# A charged slab in a uniform background

**Student:** I put one extra electron on a metal slab in a periodic cell and want its energy. I plan to enlarge the vacuum until the energy stops changing. Why should that fail?

**Lecturer:** Because the electrostatic energy grows with the cell length. Let us start from a plane sheet and turn it into a slab afterwards. The premises are these.

1. The sheet lies at $z=0$, carries charge $\sigma$ per area, and is uniform in its plane. Periodic images lie at $z=mL$ for every integer $m$.
2. A uniform background of density $-\sigma/L$ fills the whole cell.
3. The region between the sheets has the vacuum permittivity $\varepsilon_0$.
4. The potential $\phi(z)$ is periodic with period $L$.
5. When $L$ changes, $\sigma$ stays fixed.

I use SI units. The field component along $z$ is $E=-d\phi/dz$, and $U$ is the electrostatic energy per area of one cell.

**Student:** Why premise 2? I asked for a charged slab, and you have made the cell neutral.

**Lecturer:** Premise 4 forces neutrality. If $\phi$ is periodic, so is $E$. Gauss's law over one cell then gives

$$
\frac{\text{charge per area of the cell}}{\varepsilon_0}=E(z+L)-E(z)=0 .
$$

A cell with net charge $\sigma$ contradicts this. The background supplies $-\sigma/L$ over a length $L$, which is $-\sigma$ per area, and the contradiction is gone.

## The field

**Student:** Then as $L$ grows the background density goes to zero. Its effect should disappear.

**Lecturer:** The density falls as $1/L$, but the length it fills grows as $L$. The product stays at $-\sigma$. Let us see what that does to the field. Between two sheets, for $0<z<L$, Gauss's law reads

$$
\frac{dE}{dz}=-\frac{\sigma}{\varepsilon_0L}
\quad\Longrightarrow\quad
E(z)=E_0-\frac{\sigma z}{\varepsilon_0L}.
$$

**Student:** You may not choose $E_0$ at will. By symmetry it should be $\sigma/(2\varepsilon_0)$, as for a lone sheet.

**Lecturer:** We can derive it from premise 4. The potential returns to its value after one period, so

$$
0=\phi(0)-\phi(L)=\int_0^L E\,dz=E_0L-\frac{\sigma L}{2\varepsilon_0},
$$

which gives $E_0=\sigma/(2\varepsilon_0)$ and

$$
\boxed{E(z)=\frac{\sigma}{2\varepsilon_0}\left(1-\frac{2z}{L}\right),\qquad 0<z<L.}
$$

The sheet itself must produce a jump $\sigma/\varepsilon_0$. Just to its left the field equals $E(L^-)=-\sigma/(2\varepsilon_0)$ by periodicity, and just to its right it is $+\sigma/(2\varepsilon_0)$. The difference is $\sigma/\varepsilon_0$, as required. At mid-cell, $z=L/2$, the field vanishes.

## The potential

**Student:** So the potential is a parabola. Where is its zero?

**Lecturer:** That is a convention, so we first compute a difference, which needs none:

$$
\phi(0)-\phi(z)=\int_0^zE\,dz'=\frac{\sigma}{2\varepsilon_0}\left(z-\frac{z^2}{L}\right).
$$

At mid-cell the bracket is $L/2-L/4=L/4$, hence

$$
\boxed{\phi(0)-\phi(L/2)=\frac{\sigma L}{8\varepsilon_0}.}
$$

Now choose the zero so that the cell average $\bar\phi$ vanishes. The average of $z-z^2/L$ over the cell is $L/2-L/3=L/6$, so $\phi(0)=\sigma L/(12\varepsilon_0)$ and

$$
\phi(z)=\frac{\sigma L}{12\varepsilon_0}-\frac{\sigma}{2\varepsilon_0}\left(z-\frac{z^2}{L}\right).
$$

**Student:** You will now say that the potential never converges. But if I fix $z$ and let $L$ grow, your difference tends to $\sigma z/(2\varepsilon_0)$. That is finite.

**Lecturer:** You are right, and the statement needs its reference point. The potential difference between the sheet and a point at fixed distance converges, and its limit is that of a lone sheet. What grows without bound is the sheet's potential relative to mid-cell, $\sigma L/(8\varepsilon_0)$, and relative to the cell average, $\sigma L/(12\varepsilon_0)$. If you use either of those as the zero of your energy levels, the levels move linearly with $L$.

## The energy

**Student:** And the energy? A sheet has no thickness. Its self-energy might be infinite before we even discuss $L$.

**Lecturer:** The field of a uniform sheet is bounded, so the field energy in a finite cell is finite:

$$
U=\frac{\varepsilon_0}{2}\int_0^LE^2\,dz
=\frac{\sigma^2}{8\varepsilon_0}\int_0^L\left(1-\frac{2z}{L}\right)^2dz .
$$

Substitute $u=1-2z/L$, so that $dz=-\tfrac{L}{2}\,du$. The integral becomes $\tfrac{L}{2}\int_{-1}^{1}u^2\,du=L/3$, and

$$
\boxed{U=\frac{\sigma^2L}{24\varepsilon_0}.}
$$

**Student:** My energy is computed from charges and potentials, and it drops the Fourier component at $G=0$. Perhaps that removes your growing term.

**Lecturer:** Let us test it. First, the two energy expressions agree. With $\rho=\varepsilon_0\,dE/dz$, integration by parts over one period gives

$$
\frac12\int\rho\phi\,dz=\frac{\varepsilon_0}{2}\Big[E\phi\Big]+\frac{\varepsilon_0}{2}\int E^2\,dz ,
$$

and the boundary term cancels because $E$ and $\phi$ are periodic. Next, expand the charge in waves with $G=2\pi n/L$. The sheets contribute $\sigma/L$ to every coefficient, and the background contributes $-\sigma/L$ at $G=0$. Therefore

$$
\rho_0=0,\qquad \rho_G=\frac{\sigma}{L},\qquad
\phi_G=\frac{\rho_G}{\varepsilon_0G^2}=\frac{\sigma}{\varepsilon_0LG^2}\qquad(G\neq0).
$$

Setting $\phi_0=0$ is the zero-average convention. Dropping $G=0$ from the energy of the bare sheets thus describes the sheets together with the background. The energy is

$$
U=\frac L2\sum_{G\ne0}\rho_G^*\phi_G
=\frac{\sigma^2}{2\varepsilon_0L}\,2\sum_{n=1}^{\infty}\frac{L^2}{4\pi^2n^2}
=\frac{\sigma^2L}{4\pi^2\varepsilon_0}\cdot\frac{\pi^2}{6}
=\frac{\sigma^2L}{24\varepsilon_0}.
$$

The growing term comes from the components with $G\neq0$, whose smallest wave number shrinks as $1/L$.

**Student:** One more check. If I differentiate the energy with respect to charge, I should get a potential. I get $\sigma L/(12\varepsilon_0)$, not the drop $\sigma L/(8\varepsilon_0)$.

**Lecturer:** When you add $d\sigma$ to the sheet, you also add $-d\sigma/L$ to the background throughout the cell. The work is

$$
dU=\phi(0)\,d\sigma-\frac{d\sigma}{L}\int_0^L\phi\,dz=\left[\phi(0)-\bar\phi\right]d\sigma .
$$

The derivative is therefore the sheet's potential relative to the cell average, and we found $\sigma L/(12\varepsilon_0)$ for that. The energy and the potential are consistent.

**Student:** Then the background is the culprit. Without it the energy would converge.

**Lecturer:** Take a lone sheet, with field $\sigma/(2\varepsilon_0)$ on both sides, and count its field energy out to $L/2$ on each side:

$$
\frac{\varepsilon_0}{2}\left(\frac{\sigma}{2\varepsilon_0}\right)^2L=\frac{\sigma^2L}{8\varepsilon_0}.
$$

This also grows linearly, and it is three times as large as $U$. The infinite charged plane causes the growth. The background changes its coefficient.

## From the sheet to a metal slab

**Student:** My slab has a thickness, and it is a metal. The background even runs through its inside. I don't accept a sheet as its model.

**Lecturer:** Then replace the sheet by a conductor of thickness $d<L$, centred at $z=0$, with vacuum width $w=L-d$. The new premise is that the averaged field inside the conductor is zero. Let $\sigma$ be the total excess charge per area of the conductor, not counting the background. From here on, $\phi$, $E$ and $U$ belong to this excess charge and the background. The energy of the neutral slab is not part of $U$.

Inside, zero field requires zero total charge density, so the conductor carries a density $+\sigma/L$ that cancels the background. This uses up $\sigma d/L$ per area. The remainder $\sigma w/L$ sits on the two surfaces, half on each by symmetry. Just outside the right surface, Gauss's law gives

$$
E(d/2)=\frac{\sigma w}{2\varepsilon_0L}=\frac{\sigma}{2\varepsilon_0}\left(1-\frac dL\right).
$$

**Student:** That is the value of the sheet's field at $z=d/2$.

**Lecturer:** Yes, and the slope in the vacuum is again $-\sigma/(\varepsilon_0L)$. The field for $d/2<z<L-d/2$ is therefore the sheet's field, and we need to change the limits of integration. With the same substitution, $u$ now runs from $w/L$ at the surface to $0$ at mid-cell:

$$
\Delta\equiv\phi(d/2)-\phi(L/2)=\frac{\sigma}{2\varepsilon_0}\,\frac L2\int_0^{w/L}u\,du=\frac{\sigma w^2}{8\varepsilon_0L}.
$$

For the energy, $u$ runs over the whole vacuum, from $-w/L$ to $w/L$:

$$
U=\frac{\sigma^2}{8\varepsilon_0}\,\frac L2\int_{-w/L}^{w/L}u^2\,du=\frac{\sigma^2w^3}{24\varepsilon_0L^2}.
$$

For $d\to0$ we have $w\to L$, and both results return to those of the sheet.

**Student:** Now there are powers of $L$ in the denominator. Does it converge after all?

**Lecturer:** Expand with $w=L-d$:

$$
\Delta=\frac{\sigma}{8\varepsilon_0}\left(L-2d+\frac{d^2}{L}\right),\qquad
U=\frac{\sigma^2}{24\varepsilon_0}\left(L-3d+\frac{3d^2}{L}-\frac{d^3}{L^2}\right).
$$

The terms linear in $L$ are those of the sheet. The thickness shifts the lines by a constant and adds terms that vanish for large $L$. At fixed $\sigma$ and $d$, both quantities still grow without bound.

## One extra electron on a Pt(111) 3×3 slab

**Student:** Put in my slab. The charge is negative, so does the energy change sign?

**Lecturer:** $U$ depends on $\sigma^2$, so it stays positive. The drop $\Delta$ changes sign, and the potential is now higher at mid-cell than at the slab. For an electron, with charge $-e$, the potential energy is therefore lower at mid-cell, by

$$
e|\Delta|=\frac{e|\sigma|w^2}{8\varepsilon_0L}.
$$

**Student:** Lower than at the surface. Could it fall below the Fermi level?

**Lecturer:** We can compute when. As a further premise, charging leaves the step from the Fermi level to the point just outside the surface unchanged, and this step equals the work function $\Phi$. The mid-cell level then lies above the Fermi level by

$$
g=\Phi-\frac{e|\sigma|(L-d)^2}{8\varepsilon_0L}.
$$

Define the length $\lambda=8\varepsilon_0\Phi/(e|\sigma|)$. The condition $g=0$ becomes $(L-d)^2=\lambda L$, or $L^2-(2d+\lambda)L+d^2=0$. The product of the roots is $d^2$, so one root is smaller than $d$ and has to be discarded. The other is

$$
L^*=d+\frac\lambda2+\sqrt{\lambda d+\frac{\lambda^2}{4}} .
$$

For $L>d$ the drop increases with $L$, since the derivative of $L-2d+d^2/L$ is $1-d^2/L^2>0$. Beyond $L^*$, then, $g$ is negative.

**Student:** And the numbers?

**Lecturer:** For the work function of Pt(111) we take the compiled value $\Phi=$ 5.91 eV (Tran, 2019). The geometry is a model: an assumed in-plane atomic spacing $a=$ 2.8 Å and an assumed conductor thickness $d=$ 9 Å. The 3×3 cell is a rhombus with side $3a$ and angle 60°, so its area is

$$
A=(3a)^2\sin60^\circ=\frac{9\sqrt3}{2}\,a^2 .
$$

This gives $A=$ 61.1 Å$^2$, and one electron per cell means $|\sigma|=e/A=$ 0.262 C/m$^2$. Here the slab has one extra electron in each cell, and its periodic images have one each as well. The energy per cell is $AU$.

| $L$ (Å) | $\lvert\Delta\rvert$ (V) | $AU$ (eV) | $g$ (eV) |
|---|---|---|---|
| 20 | 2.24 | 0.411 | 3.67 |
| 25 | 3.79 | 0.809 | 2.12 |
| 30 | 5.44 | 1.27 | 0.469 |

**Student:** The energy more than doubles between the first row and the last. What if I carry on and make the cell much longer?

**Lecturer:** If the electron is held on the slab, the slope of $AU$ approaches $e^2/(24\varepsilon_0A)=$ 0.123 eV per Å, and the energy keeps rising. But the model also gives $\lambda=$ 16.0 Å and $L^*=$ 31.4 Å. All three rows lie below this length. Beyond it, moving a small amount of electronic charge from the Fermi level to rest at mid-cell costs $g<0$ per electron, to first order in the charge moved. In this classical model the extra charge then lowers its energy by leaving the slab, so the premise of a fixed $\sigma$ on the slab no longer describes the lowest state.

The mid-cell level $g$ falls through zero at $L^*$, while the energy per cell $AU$ keeps rising on both sides of this length. Both are plotted against $L$ with one extra electron per 3×3 cell held on the slab, at fixed $a=$ 2.8 Å, $d=$ 9 Å and $\Phi=$ 5.91 eV.

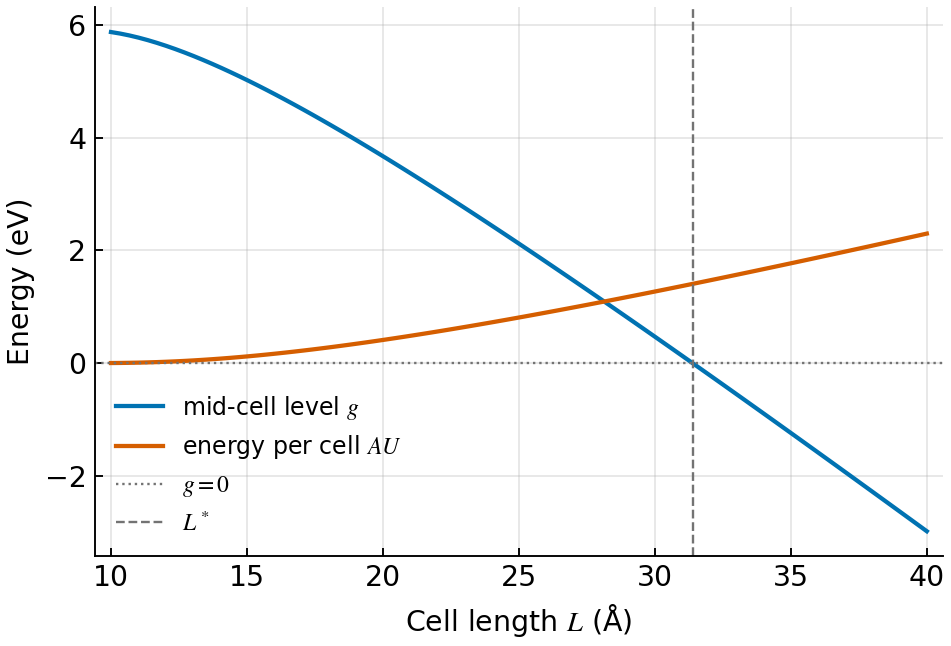

**Student:** So a longer cell gives me first a larger energy, and then a different charge distribution.

**Lecturer:** Yes, within these premises. At fixed charge, $U$ and the slab's potential relative to mid-cell have no limit as $L\to\infty$. With the charge free to move, the slab keeps its full extra electron up to $L^*$ at most.